The two blue curves describe the same intact molecules, in a model well 1.05 eV deep, leaving an oxide at 473 K. For the solid curve every desorbed molecule vanishes at once; for the dashed one it stays in a well-mixed reactor until pumped out, and may readsorb. Two stocks must then be cleared: the gas left by the dose and the adsorbed layer. Which one sets the pace, and at what coverage?

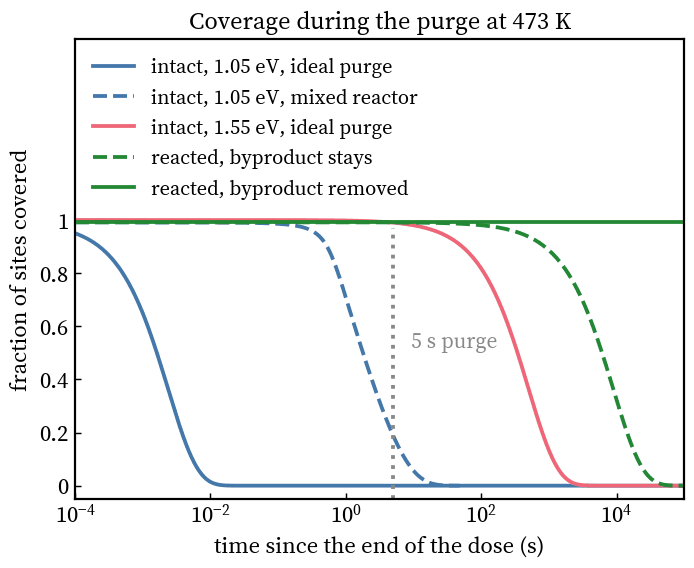

Let $\theta$ be the coverage, $n$ the gas density, $V$ the volume, $\tau=0.2$ s the gas clearing time, $A$ the adsorbing area and $N_s$ the site density. Conservation of molecules gives

$$
V\frac{dn}{dt}=-\frac{Vn}{\tau}-AN_s\frac{d\theta}{dt}.
$$

If exchange with the surface is fast compared with pumping, the gas follows the Langmuir isotherm, $n=n_{1/2}\,\theta/(1-\theta)$, with $n_{1/2}$ the density at half coverage. Substituting and solving for $dt$,

$$
dt=-\tau\left[\frac{1}{\theta(1-\theta)}+R\,\frac{1-\theta}{\theta}\right]d\theta,
\qquad R=\frac{AN_s}{Vn_{1/2}}.
$$

The first term clears gas, the second clears the layer. Their ratio, layer to gas, is $R(1-\theta)^2$. Here $R=22$, so the two are equal at $1-\theta=1/\sqrt{22}=0.21$. Gas clearing sets the pace above $\theta\approx0.79$, and the layer does below it.

**Test below the changeover.** Between $\theta=0.8$ and $0.2$, integration gives

$$
\Delta t=\underbrace{0.2\ln 16}_{0.55\ \text{s}}+\underbrace{4.4\,(\ln 4-0.6)}_{3.46\ \text{s}}=4.0\ \text{s}.
$$

Read the times at which the dashed blue curve crosses these two heights and subtract them. The difference has room for the layer term; gas clearing alone would fall short by a factor of seven.

**Test above it.** From the initial 0.991 down to 0.8, the same integral gives 0.67 s for the gas and only 0.10 s for the layer. Their sum should match the first of your two readings. The long shoulder of the dashed curve is therefore mostly the pump removing leftover gas while the surface stays nearly full.

The curve was drawn with the same local-equilibrium assumption, so these readings test the division into terms, not the assumption. Integrating the gas and surface equations without it changes the times by less than 1% at coverages of 0.5, 0.1 and 0.01.

For scale, the solid blue curve covers the step from 0.8 to 0.2 in $\ln4/(424\ \text{s}^{-1})=3.3$ ms: readsorption stretches it about 1200-fold. Perfect mixing matters too. If the purge gas instead flowed along the adsorbing wall, the mean coverage after 5 s would be roughly 0.004 to 0.02; compare that with the height at which the dotted line cuts the dashed blue curve.